\section*{Appendix: The carbon-free and oxide-free window of a metal in CO--CO$_2$ gas}

\subsection*{A.1 Premises and conventions}

A metal M is in contact with a gas containing CO and CO$_2$. The CO can deposit solid carbon, and the CO$_2$ can oxidise the metal. We derive the condition under which some composition of the gas does neither, from the following premises.

\begin{enumerate}
\item The system is closed and is held at a uniform temperature $T$ and total pressure $p$. Its equilibrium state is the minimum of the Gibbs energy $G$ at fixed amounts of the elements.
\item The gas is an ideal mixture of CO, CO$_2$ and an inert carrier I, which may be absent. A carbonyl precursor enters through its products of complete decomposition, metal and CO.
\item The possible solids are the metal, carbon and one oxide, written per oxygen atom as $\mathrm{M}_\nu\mathrm{O}$. They are pure, stoichiometric and mutually insoluble. Their molar Gibbs energies $g_{\mathrm M}$, $g_{\mathrm C}$ and $g_{\mathrm{ox}}$ depend on $T$ and not on $p$, and interfaces contribute nothing to $G$.
\item The metal is present in the state whose stability is examined.
\end{enumerate}

With $R$ the gas constant and $p^\circ$ the standard pressure, a gas species of mole fraction $x_i$ and partial pressure $p_i=x_ip$ has the chemical potential
\begin{equation}
\mu_i=\mu_i^\circ(T)+RT\ln\frac{p_i}{p^\circ}.
\label{eq:mu}
\end{equation}
The two reactions that produce an unwanted solid are the Boudouard reaction (B) and the oxidation of the metal (O):
\begin{equation}
\begin{aligned}
&\text{(B)}\qquad 2\,\mathrm{CO}\rightleftharpoons\mathrm{C(s)}+\mathrm{CO_2},\\
&\text{(O)}\qquad \nu\,\mathrm{M(s)}+\mathrm{CO_2}\rightleftharpoons\mathrm{M}_\nu\mathrm{O(s)}+\mathrm{CO}.
\end{aligned}
\label{eq:reactions}
\end{equation}
Their standard Gibbs energies, taken as products minus reactants, are
\begin{equation}
\begin{aligned}
\Delta_BG^\circ&=g_{\mathrm C}+\mu^\circ_{\mathrm{CO_2}}-2\mu^\circ_{\mathrm{CO}},\\
\Delta_OG^\circ&=g_{\mathrm{ox}}+\mu^\circ_{\mathrm{CO}}-\nu g_{\mathrm M}-\mu^\circ_{\mathrm{CO_2}}.
\end{aligned}
\label{eq:dG}
\end{equation}
They define two positive, dimensionless functions of temperature,
\begin{equation}
K_B=\exp\left(-\frac{\Delta_BG^\circ}{RT}\right),\qquad
\rho=\exp\left(+\frac{\Delta_OG^\circ}{RT}\right).
\label{eq:constants}
\end{equation}
Thus $K_B$ is the equilibrium constant of (B), and $\rho$ is the reciprocal of the equilibrium constant of (O). The reactive part of the gas is described by the sum and the ratio of its partial pressures,
\begin{equation}
P_C=p_{\mathrm{CO}}+p_{\mathrm{CO_2}},\qquad r=\frac{p_{\mathrm{CO_2}}}{p_{\mathrm{CO}}},
\label{eq:variables}
\end{equation}
with $P_C>0$ and $0<r<\infty$. Solving for the partial pressures gives
\begin{equation}
p_{\mathrm{CO}}=\frac{P_C}{1+r},\qquad p_{\mathrm{CO_2}}=\frac{rP_C}{1+r}.
\label{eq:partials}
\end{equation}

\subsection*{A.2 Activities imposed by the gas}

Consider a state made of metal and gas, with no carbon and no oxide. We assign a potential $\lambda$ to each element such that the chemical potential of every species present is the sum of the potentials of its atoms. The equations $\mu_{\mathrm{CO}}=\lambda_{\mathrm C}+\lambda_{\mathrm O}$ and $\mu_{\mathrm{CO_2}}=\lambda_{\mathrm C}+2\lambda_{\mathrm O}$, together with those for the metal and the carrier, have the solution
\begin{equation}
\lambda_{\mathrm C}=2\mu_{\mathrm{CO}}-\mu_{\mathrm{CO_2}},\quad
\lambda_{\mathrm O}=\mu_{\mathrm{CO_2}}-\mu_{\mathrm{CO}},\quad
\lambda_{\mathrm M}=g_{\mathrm M},\quad
\lambda_{\mathrm I}=\mu_{\mathrm I}.
\label{eq:lambda}
\end{equation}
The activity of an absent solid is defined by comparing the potentials of its atoms with its own molar Gibbs energy:
\begin{equation}
RT\ln a_{\mathrm C}=\lambda_{\mathrm C}-g_{\mathrm C},\qquad
RT\ln a_{\mathrm{ox}}=\nu\lambda_{\mathrm M}+\lambda_{\mathrm O}-g_{\mathrm{ox}}.
\label{eq:actdef}
\end{equation}
Inserting Eqs.~\eqref{eq:mu} and \eqref{eq:lambda}, and collecting the standard terms by Eq.~\eqref{eq:dG}, we find
\begin{equation}
\begin{aligned}
RT\ln a_{\mathrm C}&=-\Delta_BG^\circ+RT\ln\frac{p_{\mathrm{CO}}^2}{p^\circ p_{\mathrm{CO_2}}},\\
RT\ln a_{\mathrm{ox}}&=-\Delta_OG^\circ+RT\ln\frac{p_{\mathrm{CO_2}}}{p_{\mathrm{CO}}}.
\end{aligned}
\label{eq:actlog}
\end{equation}
By Eq.~\eqref{eq:partials}, $p_{\mathrm{CO}}^2/p_{\mathrm{CO_2}}=P_C/[r(1+r)]$. Exponentiating and using Eq.~\eqref{eq:constants} therefore gives
\begin{equation}
a_{\mathrm C}=\frac{K_BP_C}{p^\circ\,r(1+r)},\qquad a_{\mathrm{ox}}=\frac{r}{\rho}.
\label{eq:activities}
\end{equation}
Metal and oxide coexist when $a_{\mathrm{ox}}=1$, so $\rho$ is the ratio $p_{\mathrm{CO_2}}/p_{\mathrm{CO}}$ at the metal--oxide equilibrium. The oxide activity is independent of $P_C$ because (O) conserves the number of gas molecules. The carbon activity is proportional to $P_C$ because (B) turns two gas molecules into one.

\subsection*{A.3 Stability of the metal against both solids}

We first show that an activity above unity makes the state unstable. Let (B) and (O) advance by small amounts $d\xi$ and $d\eta$. Neither can be negative, since there is no carbon or oxide to consume. At fixed $T$ and $p$ the change of the Gibbs energy is $\sum_j\mu_j\,dn_j$, where $n_j$ is the amount of species $j$. With Eqs.~\eqref{eq:lambda} and \eqref{eq:actdef} this becomes
\begin{equation}
dG=-RT\left(\ln a_{\mathrm C}\,d\xi+\ln a_{\mathrm{ox}}\,d\eta\right).
\label{eq:slope}
\end{equation}
If either activity exceeds unity, forming the corresponding solid lowers $G$, and the state is not the equilibrium state.

We next show that the state is stable against changes of any size when both activities are below unity. Let $b_e$ be the total amount of element $e$, the carrier being counted as an element. Each chemical potential in the state is a sum of element potentials, so $G=\sum_jn_j\mu_j=\sum_eb_e\lambda_e$. Take any other state, marked by primes, with the same $T$, $p$ and $b_e$. Counting the same atoms in the species of the primed state gives
\begin{equation}
G=\sum_{i\in\mathrm{gas}}n_i'\mu_i+n_{\mathrm M}'g_{\mathrm M}+n_{\mathrm C}'\lambda_{\mathrm C}+n_{\mathrm{ox}}'(\nu\lambda_{\mathrm M}+\lambda_{\mathrm O}),
\label{eq:Gunprimed}
\end{equation}
whereas the Gibbs energy of the primed state itself is
\begin{equation}
G'=\sum_{i\in\mathrm{gas}}n_i'\mu_i'+n_{\mathrm M}'g_{\mathrm M}+n_{\mathrm C}'g_{\mathrm C}+n_{\mathrm{ox}}'g_{\mathrm{ox}}.
\label{eq:Gprimed}
\end{equation}
At equal total pressure $\mu_i'-\mu_i=RT\ln(x_i'/x_i)$. Subtracting and using Eq.~\eqref{eq:actdef}, we obtain
\begin{equation}
\frac{G'-G}{RT}=\sum_{i\in\mathrm{gas}}n_i'\ln\frac{x_i'}{x_i}-n_{\mathrm C}'\ln a_{\mathrm C}-n_{\mathrm{ox}}'\ln a_{\mathrm{ox}}.
\label{eq:difference}
\end{equation}
Write $n_i'=N'x_i'$, with $N'$ the total amount of gas. The inequality $\ln z\ge1-1/z$ for $z>0$, and the convention that a term with $n_i'=0$ vanishes, give
\begin{equation}
\sum_{i\in\mathrm{gas}}n_i'\ln\frac{x_i'}{x_i}\ge N'\sum_{i\in\mathrm{gas}}(x_i'-x_i)=0.
\label{eq:gibbsineq}
\end{equation}
If $a_{\mathrm C}<1$ and $a_{\mathrm{ox}}<1$, none of the three contributions to Eq.~\eqref{eq:difference} is negative, and $G'>G$ for every state that contains carbon or oxide. A state containing neither obeys $n_{\mathrm{CO}}'+n_{\mathrm{CO_2}}'=b_{\mathrm C}$ and $n_{\mathrm{CO}}'+2n_{\mathrm{CO_2}}'=b_{\mathrm O}$. These two equations fix both amounts, so that state is the original one. The state of metal and gas is therefore the unique minimum of $G$.

We define the \emph{window} at given $T$ and $P_C$ as the set of ratios $r$ for which both activities are strictly below unity. Its edges, where the gas is saturated with one of the solids, are excluded by this convention.

\subsection*{A.4 Existence of the window}

By Eq.~\eqref{eq:activities}, the condition $a_{\mathrm{ox}}<1$ is $r<\rho$, and the condition $a_{\mathrm C}<1$ is
\begin{equation}
r(1+r)>\frac{K_BP_C}{p^\circ}.
\label{eq:carbonfree}
\end{equation}
The left side has the positive derivative $1+2r$ and rises from zero to infinity. It therefore equals the right side at a single positive ratio $r_C$, the positive root of the quadratic:
\begin{equation}
r_C=\frac12\left(\sqrt{1+\frac{4K_BP_C}{p^\circ}}-1\right).
\label{eq:rC}
\end{equation}
Equation~\eqref{eq:carbonfree} is equivalent to $r>r_C$, and the window is the interval
\begin{equation}
r_C<r<\rho.
\label{eq:window}
\end{equation}
This interval contains a point if and only if $r_C<\rho$. Since $r_C(1+r_C)=K_BP_C/p^\circ$, we have the factorisation
\begin{equation}
\rho(1+\rho)-\frac{K_BP_C}{p^\circ}=(\rho-r_C)(1+\rho+r_C).
\label{eq:factor}
\end{equation}
The last factor is positive, so $\rho-r_C$ has the sign of the left side. Under premises 1--4, a gas composition that is undersaturated with respect to both carbon and oxide thus exists if and only if
\begin{equation}
\boxed{\;P_C<P^*\equiv p^\circ\,\frac{\rho(1+\rho)}{K_B}\;}
\label{eq:criterion}
\end{equation}
With pressures expressed in units of $p^\circ$, this reads $P_C<\rho(1+\rho)/K_B$.

Equation~\eqref{eq:criterion} states that a suitable composition exists; a particular gas must also satisfy Eq.~\eqref{eq:window}. As $P_C$ increases, the lower edge $r_C$ rises while the upper edge stays fixed, and the two meet at $P_C=P^*$. For $P_C>P^*$ we have $r_C>\rho$. Then $a_{\mathrm C}>1$ for all $r<r_C$ and $a_{\mathrm{ox}}>1$ for all $r>\rho$, and these two ranges cover every composition. The carrier does not appear in Eq.~\eqref{eq:criterion}. Dilution at fixed total pressure lowers $P_C$ and so widens the window.

\subsection*{A.5 Meaning and temperature dependence of the limit}

At $P_C=P^*$ and $r=\rho$ both activities equal unity, and metal, oxide, carbon and gas can coexist. Equation~\eqref{eq:partials} gives the partial pressures at this point,
\begin{equation}
p_{\mathrm{CO}}^*=p^\circ\frac{\rho}{K_B},\qquad
p_{\mathrm{CO_2}}^*=p^\circ\frac{\rho^2}{K_B},\qquad
P^*=p_{\mathrm{CO}}^*+p_{\mathrm{CO_2}}^*.
\label{eq:star}
\end{equation}
Adding the reverse of (B) to the reverse of (O), taken once or twice, yields the reactions
\begin{equation}
\begin{aligned}
\mathrm{M}_\nu\mathrm{O}+\mathrm{C}&\rightleftharpoons\nu\,\mathrm{M}+\mathrm{CO},\\
2\,\mathrm{M}_\nu\mathrm{O}+\mathrm{C}&\rightleftharpoons2\nu\,\mathrm{M}+\mathrm{CO_2}.
\end{aligned}
\label{eq:carbothermal}
\end{equation}
Equilibrium constants multiply when reactions are added, so these have the constants $\rho/K_B$ and $\rho^2/K_B$. Hence $P^*$ is the combined pressure of CO and CO$_2$ at which the reduction of the oxide by solid carbon is at equilibrium.

Let $\Delta_BH^\circ$ and $\Delta_OH^\circ$ be the standard reaction enthalpies. The Gibbs--Helmholtz relation applied to Eq.~\eqref{eq:constants} gives $d\ln K_B/dT=\Delta_BH^\circ/(RT^2)$ and $d\ln\rho/dT=-\Delta_OH^\circ/(RT^2)$. The derivative of $\ln[\rho(1+\rho)]$ with respect to $\ln\rho$ is $(1+2\rho)/(1+\rho)$, and therefore
\begin{equation}
\frac{d\ln P^*}{dT}=-\frac{1}{RT^2}\left(\Delta_BH^\circ+\frac{1+2\rho}{1+\rho}\,\Delta_OH^\circ\right).
\label{eq:Tslope}
\end{equation}
Heating raises the limit when the quantity in parentheses is negative.

\subsection*{A.6 Feed made from a carbonyl}

One mole of a carbonyl $\mathrm{M}_m(\mathrm{CO})_k$ decomposes into $m$ moles of metal and $k$ moles of CO. Let $q$ moles of CO$_2$ be added, and let $P_C$ in the final gas be held at a prescribed value below $P^*$ through the total pressure or the amount of carrier. If neither carbon nor oxide forms, the element balances give $r=q/k$. Equation~\eqref{eq:window} then becomes a condition on the feed,
\begin{equation}
k\,r_C<q<k\rho.
\label{eq:feed}
\end{equation}

For $q<kr_C$ the feed is supersaturated with carbon. When (B) has deposited $\xi$ moles of carbon, the gas holds $k-2\xi$ moles of CO and $q+\xi$ moles of CO$_2$. Saturation requires $(q+\xi)/(k-2\xi)=r_C$, whose solution is
\begin{equation}
\xi=\frac{k\,r_C-q}{1+2r_C}.
\label{eq:yield}
\end{equation}
The remaining amount of CO, $(k+2q)/(1+2r_C)$, is positive. In this state $\lambda_{\mathrm C}=g_{\mathrm C}$, so $G=\sum_eb_e\lambda_e$ and Eq.~\eqref{eq:difference} hold with the carbon present. Because $a_{\mathrm C}=1$ and $a_{\mathrm{ox}}=r_C/\rho<1$, no other state has a lower Gibbs energy, and Eq.~\eqref{eq:yield} is the equilibrium amount of carbon. It is positive for $q=0$: the carbonyl by itself deposits carbon at equilibrium even when the window exists.

\subsection*{A.7 Numerical illustration: a model of cobalt deposition}

Take $\mathrm{Co_2(CO)_8}$ as the precursor, so that $m=2$ and $k=8$, at $T=700$~K and $P_C=100$~Pa, with $p^\circ=100$~kPa. The model admits the solids Co, C and CoO, so that $\nu=1$. Its standard reaction enthalpies and entropies are assumed round values:
\begin{equation}
\begin{aligned}
\Delta_BH^\circ&=-170\ \mathrm{kJ\,mol^{-1}}, &\quad \Delta_BS^\circ&=-175\ \mathrm{J\,mol^{-1}\,K^{-1}},\\
\Delta_OH^\circ&=50\ \mathrm{kJ\,mol^{-1}}, &\quad \Delta_OS^\circ&=20\ \mathrm{J\,mol^{-1}\,K^{-1}}.
\end{aligned}
\label{eq:assumed}
\end{equation}
All the results below belong to this model with its ideal gas, and are not measured properties of cobalt.

From $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$ we find $\Delta_BG^\circ=-47.5$~kJ\,mol$^{-1}$ and $\Delta_OG^\circ=36$~kJ\,mol$^{-1}$. Equations~\eqref{eq:constants} and \eqref{eq:criterion} give
\begin{equation}
K_B=3500,\qquad \rho=486,\qquad P^*=6.75\ \mathrm{MPa}.
\label{eq:numlimit}
\end{equation}
By Eq.~\eqref{eq:Tslope} the limit rises with temperature, with $d\ln P^*/dT=0.0172$~K$^{-1}$. The chosen $P_C$ lies below $P^*$, so the window exists. Equations~\eqref{eq:rC}, \eqref{eq:window} and \eqref{eq:feed} place it at
\begin{equation}
1.44<r<486,\qquad 11.5<q<3880.
\label{eq:numwindow}
\end{equation}

Without added CO$_2$, Eq.~\eqref{eq:yield} gives $2.97$ moles of carbon per mole of precursor, or $1.48$ carbon atoms per cobalt atom. With $q=40$ moles of CO$_2$ per mole of precursor at the same $P_C$, the ratio is $r=5$, and Eq.~\eqref{eq:activities} gives $a_{\mathrm C}=0.117$ and $a_{\mathrm{ox}}=0.0103$. Both activities are below unity, so the equilibrium deposit of the model from this feed is metal free of carbon and oxide.

The combined pressure $P_C$ is varied in the figure at fixed $T=700$~K, and the window of the model is the region above the carbon edge $r_C$ and below the oxide edge $\rho$. As $P_C$ increases, $r_C$ rises while $\rho$ stays at 486, until the two meet and the window closes at $P^*=6.75$~MPa. The feed with $r=5$ leaves the window much earlier, crossing the carbon edge at $P_C=860$~Pa.

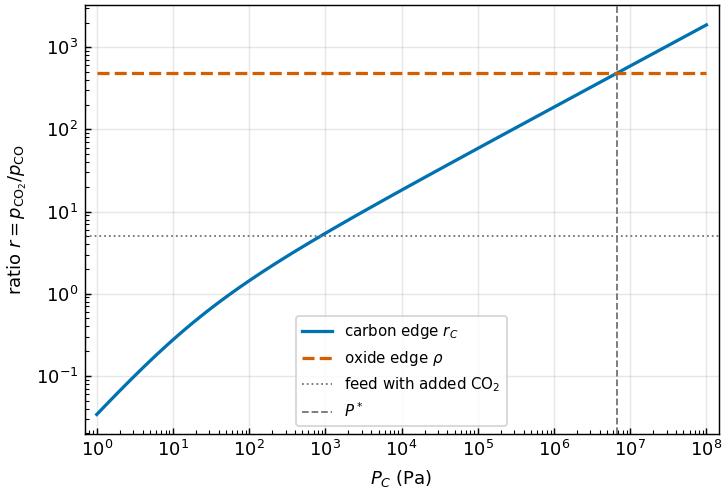

